# Hydrogen reaching an absorbing sink: notes in the margin

**On the symbols.** $N$ is the number of broken Si–H bonds per interface area, $N_0$ the initial number of bonds, $k_f$ the breaking rate and $k_r$ the repassivation coefficient. Each broken bond releases one neutral hydrogen atom into an initially empty oxide, $0<x<L$. Its concentration is $H(x,t)$, with $H_0=H(0,t)$ and constant diffusivity $D$. For $N\ll N_0$, and a net rate $dN/dt$ far below $k_fN_0$, breaking and repassivation balance:

$$N H_0 = A,\qquad A=\frac{k_fN_0}{k_r}.$$

The polysilicon at $x=L$ removes hydrogen so fast that the model sets $H(L,t)=0$.

**On the molecular variant.** Here H$_2$ alone carries and stores hydrogen in the film, with concentration $M$ and diffusivity $D_2$. Equilibrium at the interface gives $M_0=K_2H_0^2=K_2A^2/N^2$, and the sink sets $M(L,t)=0$.

## A wrong attempt, marked as wrong

> **Wrong.** After a time of order $L^2/D$ the hydrogen has crossed the film. The oxide then fills up, and its profile levels out at $H=H_0$. All released hydrogen sits in the oxide, so
> $$N=\int_0^L H\,dx=LH_0 .$$
> With $NH_0=A$ this gives the plateau
> $$N_{\text{wrong}}=\sqrt{AL}.$$
> For molecules, $N=2LM_0$ gives $N_{\text{wrong}}=(2K_2A^2L)^{1/3}$. Degradation saturates in both cases.

**On the symptom.** At the claimed atomic plateau $H_0=A/N_{\text{wrong}}=\sqrt{A/L}$ is positive and constant. Between this value and zero at the sink, the steady profile is linear and carries the flux $DH_0/L$ out of the film. Hydrogen leaves, yet $dN/dt=0$ says that there is no net release. The conflict is large: the sink removes a number of atoms equal to $N_{\text{wrong}}$ in the time

$$\frac{N_{\text{wrong}}}{DH_0/L}=\frac{L^2}{D}.$$

**On the faulty line.** It is $N=\int_0^L H\,dx$. The hydrogen balance at a sink has a second term:

$$N=\int_0^L H\,dx+\int_0^t J_L\,dt',\qquad J_L=-D\left.\frac{\partial H}{\partial x}\right|_{x=L}.$$

Setting $J_L=0$ describes a reflecting boundary. There the profile does level out, and $\sqrt{AL}$ is the correct plateau. At the sink, absorbed atoms cannot return to repair bonds.

## The mended derivation

**On the exponent before arrival.** For $t\ll L^2/D$ the film acts as a half-space. Its total uptake under a varying surface concentration is

$$N(t)=\sqrt{\frac{D}{\pi}}\int_0^t\frac{H_0(t')}{\sqrt{t-t'}}\,dt'.$$

Insert $H_0=A/N$ and try $N\propto t^m$. The right side grows as $t^{1/2-m}$, so $m=1/4$. The integral also fixes the prefactor:

$$N=\left[A\,\frac{\Gamma(3/4)}{\Gamma(5/4)}\right]^{1/2}(Dt)^{1/4}.$$

For molecules the uptake carries a factor 2 and $M_0\propto N^{-2}$. Then $m=1/2-2m$, hence $m=1/6$, and

$$N=\left[2K_2A^2\,\frac{\Gamma(2/3)}{\Gamma(7/6)}\right]^{1/3}(D_2t)^{1/6}.$$

**On using a steady profile while $H_0$ still falls.** Write $H=H_0(1-x/L)+h$. To first order in the slow change of $H_0$,

$$D\,h''=\frac{dH_0}{dt}\left(1-\frac{x}{L}\right),\qquad h(0)=h(L)=0,$$

$$h=\frac1D\frac{dH_0}{dt}\left(\frac{x^2}{2}-\frac{x^3}{6L}-\frac{Lx}{3}\right).$$

The flux entering the film at $x=0$ is therefore

$$J_0=\frac{D H_0}{L}+\frac L3\frac{dH_0}{dt}.$$

The first term is the steady linear profile. The second is small once $t\gg L^2/D$, as the solution below confirms.

**On the atomic law.** Every atom entering the film comes from a newly broken bond, so $dN/dt=J_0$. The leading term gives

$$\frac{dN}{dt}=\frac{DA}{LN}\quad\Longrightarrow\quad \frac{d(N^2)}{dt}=\frac{2DA}{L}.$$

Integration adds a constant from the earlier regime. Long after arrival the growing term exceeds it, and

$$\boxed{N=\sqrt{\frac{2Dk_fN_0\,t}{k_rL}}}$$

Now $H_0\propto t^{-1/2}$, so the second term of $J_0$ is $-L^2/(6Dt)$ times the first. In $N^2$ it contributes a term growing as $\ln t$, against the leading term growing as $t$.

**On the molecular law.** Each molecule carries two atoms:

$$\frac{dN}{dt}=\frac{2D_2M_0}{L}=\frac{2D_2K_2A^2}{LN^2}\quad\Longrightarrow\quad \frac{d(N^3)}{dt}=\frac{6D_2K_2A^2}{L},$$

$$\boxed{N=\left[\frac{6D_2K_2}{L}\left(\frac{k_fN_0}{k_r}\right)^2t\right]^{1/3}}$$

The corresponding flux correction is $-2L^2/(9D_2t)$ relative to the leading term.

**On why both exponents double.** Let the driving concentration vary as $N^{-p}$, with $p=1$ for atoms and $p=2$ for molecules. Before arrival, $m=1/2-pm$ gives $m=1/[2(p+1)]$. With a fixed diffusion length $L$, $N^p\,dN/dt$ is constant and $m=1/(p+1)$. Thus 1/4 becomes 1/2, and 1/6 becomes 1/3.

**On the plateau that remains.** The sink does not make the supply of bonds infinite. Keeping $N_0-N$ in the atomic interface balance gives

$$-\frac{N}{N_0}-\ln\left(1-\frac{N}{N_0}\right)=\frac{Dk_ft}{k_rLN_0}.$$

For small $N/N_0$ the left side is $N^2/(2N_0^2)$, which restores the square-root law. At long times $N$ tends to $N_0$. This plateau comes from exhausted bonds and does not depend on $L$.

## The size of the error in a 5 nm oxide

**On the model values.** Take SiO$_2$ of thickness 5 nm and a stress time of 1000 s. The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| $D$ | 10⁻¹³ cm²/s |
| $D_2$ | 2 × 10⁻¹³ cm²/s |
| $k_f$ | 0.01 s⁻¹ |
| $k_r$ | 2 × 10⁻¹⁵ cm³/s |
| $N_0$ | 5 × 10¹² cm⁻² |

They give $A=$ 2.50 × 10²⁵ cm⁻⁵ and $L^2/D=$ 2.50 s.

**On the atomic count.** The results at the end of stress are:

| Boundary treatment | $N$ in cm⁻² |
|---|---|
| Wrong plateau | 3.54 × 10⁹ |
| Absorbing sink | 1.00 × 10¹¹ |

The wrong answer is too small by the factor

$$\frac{N}{N_{\text{wrong}}}=\frac{\sqrt{2Dt}}{L},$$

which is 28.3 here. The rate constants cancel from this ratio.

**On the premises at that time.** The ratio $N/N_0$ is 0.0200. The net rate relative to the breaking rate is $D/(k_rLN)=$ 0.00100. The relative flux correction has magnitude 4.17 × 10⁻⁴. Keeping bond exhaustion lowers the count by 0.67 percent.

**On the molecular count.** The error factor is $(3D_2t/L^2)^{1/3}=$ 13.4; $K_2$ cancels.

**On projected lifetime.** Let failure be set at $N_f=$ 5 × 10¹⁰ cm⁻². The wrong atomic plateau lies below this level and predicts no failure at all. The sink law gives

$$t_f=\frac{LN_f^2}{2DA},$$

or 250 s in this model.

Stress time $t$ is varied for the two atomic laws, with $L=$ 5 nm and $D$, $k_f$, $k_r$ and $N_0$ fixed at their values in the table. The early law applies well to the left of $L^2/D$ and the sink law well to the right, where the slope is twice as steep. The sink law crosses the failure level at 250 s, while the wrong plateau stays below it.

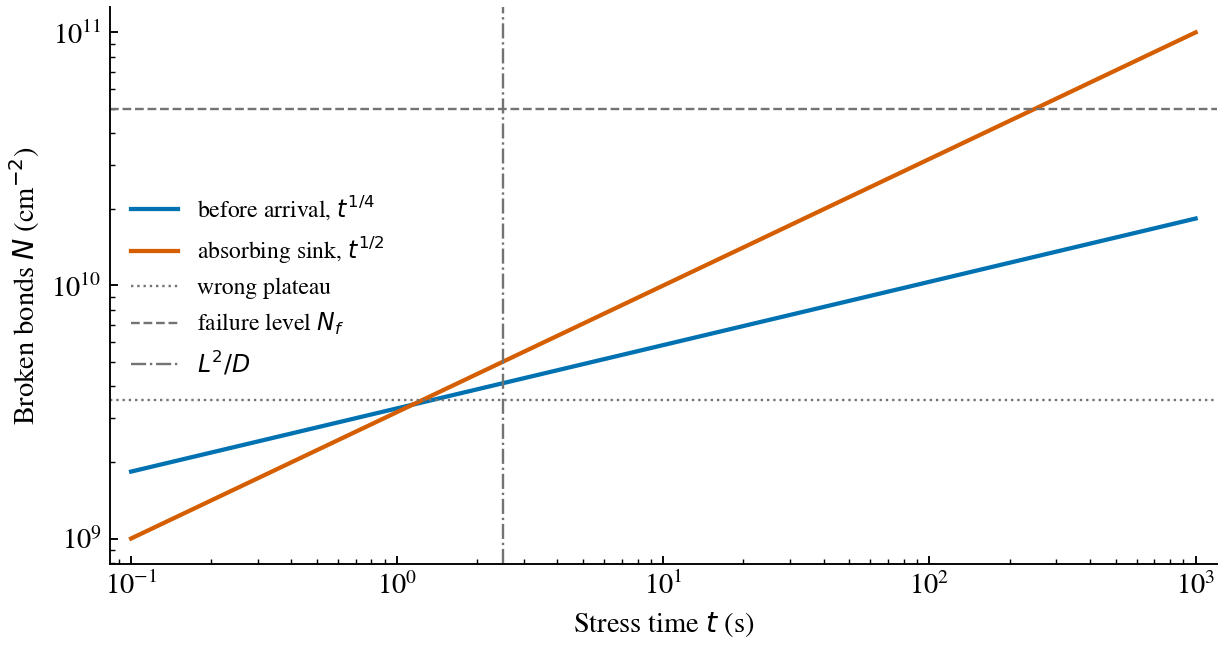

